## Natural connection

Conventions: $x$ is a real parameter; $\phi_p(x)$ are $n$ linearly independent orbitals, orthonormal at $x_0$; $\psi_q=\sum_p\phi_pT_{pq}$; a prime is $d/dx$ at $x_0$. Define

$$S_{pq}=\langle\phi_p(x)|\phi_q(x)\rangle,\qquad W_{pq}=\langle\phi_p(x_0)|\phi_q(x)\rangle,$$

with $W$ invertible. The natural connection is

$$T=W^{-1}P,\qquad P=(WS^{-1}W^\dagger)^{1/2}.$$

- **Orthonormal:** $T^\dagger ST=P\,(WS^{-1}W^\dagger)^{-1}P=1$.
- **Positive:** $WT=P$ is Hermitian and positive definite.
- **Closest:** every other orthonormal set in the same space has coefficients $TV$ with $V$ unitary. Its squared distance from the reference set is $2n-2\,\mathrm{Re\,tr}(PV)$. In the eigenbasis of $P$, $\mathrm{Re\,tr}(PV)=\sum_ip_i\,\mathrm{Re}V_{ii}\le\sum_ip_i$. Since all $p_i>0$, equality requires $V=1$.
- **Derivative:** $P(x_0)=1$ and $S'=W'+W'^\dagger$, so $2P'=W'-S'+W'^\dagger=0$. Hence $\langle\phi_p(x_0)|\psi_q'\rangle=0$ for all $p,q$.

The symmetric connection $T=S^{-1/2}$ leaves instead

$$K=W'-\tfrac12S'=\tfrac12(W'-W'^\dagger),$$

the anti-Hermitian part of $\langle\phi_p|\phi_q'\rangle$.

## Model for the rotational g tensor

Atomic units; electron charge $-1$. A model LiX molecule, X an isotope of hydrogen, lies along $z$ with an assumed bond length $R=$ 3.0 $a_0$. Field $B$ and rotation $\omega=J/I$ point along $y$. The gauge origin and the rotation centre are the nuclear centre of mass, $z=0$. The part of the electronic Hamiltonian that can give a $BJ$ term is

$$H=H_0+\beta L_y,\qquad \beta=\tfrac12B-\omega .$$

London orbitals with magnetic and rotational phases are $\phi_\nu=e^{-i\beta\zeta_\nu x}\chi_\nu$, where $\zeta_\nu$ is the $z$ coordinate of the nucleus and $x$ is now the Cartesian coordinate. The parameter of the connection is $\beta$, with $\beta_0=0$.

Two real, normalised orbitals are kept:

- $\chi_1$, even in $x$, on X ($\zeta_1>0$), doubly occupied;
- $\chi_2$, odd in $x$, on Li ($\zeta_2=\zeta_1-R$), empty.

Parity makes them orthogonal and uncoupled by $H_0$; their energies differ by $\Delta=\varepsilon_2-\varepsilon_1>0$. The potential is held fixed. With $d=\langle\chi_1|x|\chi_2\rangle>0$, differentiating the phases gives

$$u\equiv iW'_{12}=\zeta_2d,\qquad v\equiv iW'_{21}=\zeta_1d .$$

In the natural basis $H_0$ is diagonal, the $\beta$ term has off-diagonal element $(H_1)_{12}=ih$ and zero diagonal, and the $\beta^2$ term has $(H_2)_{11}=s$. Second-order perturbation theory gives the occupied level $\varepsilon_1+q\beta^2$, with

$$q=s-\frac{h^2}{\Delta}.$$

## Problem

The following output was made for this exercise and rounded; each entry is uncertain by at most $\epsilon=$ 0.0005 in its unit.

| Quantity | Value | Unit |
|---|---|---|
| $u$ | −0.535 | $a_0^2$ |
| $v$ | 1.865 | $a_0^2$ |
| $h$ | −0.510 | $E_h a_0^2$ |
| $\Delta$ | 0.300 | $E_h$ |
| $s$ | −1.858 | $E_h a_0^4$ |

The given lithium mass is 7.016 amu. Candidate masses for X are 1.008, 2.014 and 3.016 amu (H, D, T). Find $d$, the isotope X, and the contribution of this orbital pair to the rotational $g$ factor. Hold $R$ and the given masses fixed in the error analysis.

## Solution

**1. Transition length.** Subtract the two overlap derivatives:

$$d=\frac{v-u}{R},\qquad \delta d=\frac{2\epsilon}{R}.$$

Result: $d=$ 0.8000 ± 0.0003 $a_0$.

**2. Isotope.** The centre-of-mass condition $m_X\zeta_1+m_{Li}\zeta_2=0$ gives

$$m_X=-m_{Li}\frac uv,\qquad \delta m_X=m_{Li}\,\epsilon\left(\frac1v+\frac{|u|}{v^2}\right).$$

The bound adds the magnitudes of both first-order errors. Result: $m_X=$ 2.0126 ± 0.0024 amu. Of the three candidates, deuterium alone lies within the bound.

**3. Level curvature.** The data give $q=$ -2.7250 $E_ha_0^4$. Differentiation gives

$$\delta q=\epsilon_s+\frac{2|h|}{\Delta}\epsilon_h+\frac{h^2}{\Delta^2}\epsilon_\Delta .$$

Each $\epsilon$ has the numerical value stated above, in the unit of its entry. Thus $\delta q=$ 0.0036 $E_ha_0^4$.

**4. The g factor.** Two electrons contribute $2q\beta^2$. Its cross term is $-2qBJ/I$. With the convention $E=-g\mu_NBJ$ and $\mu_N=1/(2m_p)$,

$$g=\frac{4m_pq}{I},\qquad I=\frac{m_Dm_{Li}}{m_D+m_{Li}}R^2,\qquad \delta g=\frac{4m_p}{I}\,\delta q .$$

Result: $g=$ -0.7796 ± 0.0010. This is the model's contribution from one orbital pair; the nuclear term and other electrons are not included.

## Check with the symmetric connection

Here $K_{12}=K_{21}=-ik$ with $k=(u+v)/2$. The two orthonormal bases are related by $U=e^{\beta K+O(\beta^2)}$. Expanding $U^\dagger HU$, where the second-order generator drops out of the 11 element because $H_0$ is diagonal, gives

$$h_S=h+\Delta k,\qquad s_S=s+2hk+\Delta k^2 .$$

Therefore

$$s_S-\frac{h_S^2}{\Delta}=s-\frac{h^2}{\Delta}.$$

The connection terms cancel in the sum. The natural basis removes them from each part separately.

| Connection | Static part ($E_ha_0^4$) | Response part ($E_ha_0^4$) | Sum ($E_ha_0^4$) |
|---|---|---|---|
| natural | −1.858 | -0.8670 | -2.7250 |
| symmetric | -2.4036 | -0.3214 | -2.7250 |

The response part is smaller in the natural basis if and only if $|h|<|h+\Delta k|$. These data violate that condition: removing $K$ from the orbital derivative enlarges the response part.

The static and response parts change in opposite directions while their sum stays at -2.7250 $E_ha_0^4$, and the response part vanishes at $\kappa=-h/\Delta=$ 1.70 $a_0^2$, which is neither the natural nor the symmetric connection. Plotted are both parts and their sum when $k$ in the formulas for $h_S$ and $s_S$ is replaced by a variable $\kappa$, with $h=$ −0.510 $E_ha_0^2$, $\Delta=$ 0.300 $E_h$ and $s=$ −1.858 $E_ha_0^4$ held fixed. The natural connection is at $\kappa=0$ and the symmetric one at $\kappa=k=$ 0.665 $a_0^2$.

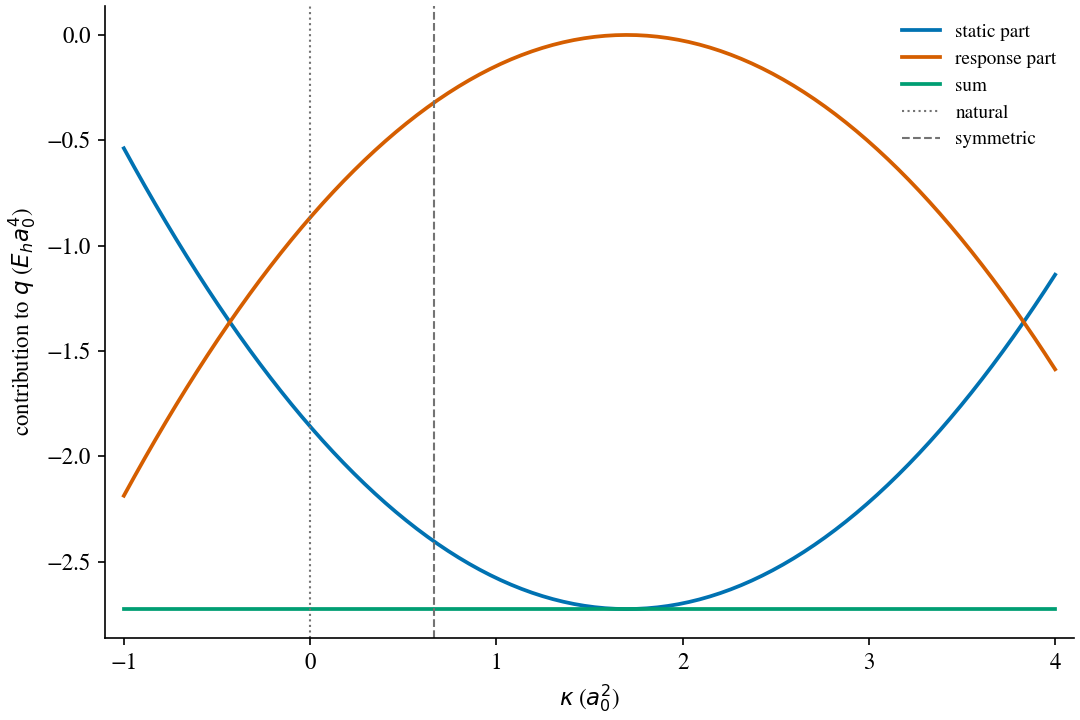

Rounding follows the same criterion. Had $s_S$, $h_S$ and $\Delta$ been printed with the same $\epsilon$, the bound on $q$ would be

$$\delta q_S=\epsilon_s+\frac{2|h_S|}{\Delta}\epsilon_h+\frac{h_S^2}{\Delta^2}\epsilon_\Delta,$$

or 0.0021 $E_ha_0^4$, below the natural-basis bound. Converting the natural data after rounding gives no such gain: $k$ cancels identically, so $q$ remains the same function of the rounded $s$, $h$ and $\Delta$.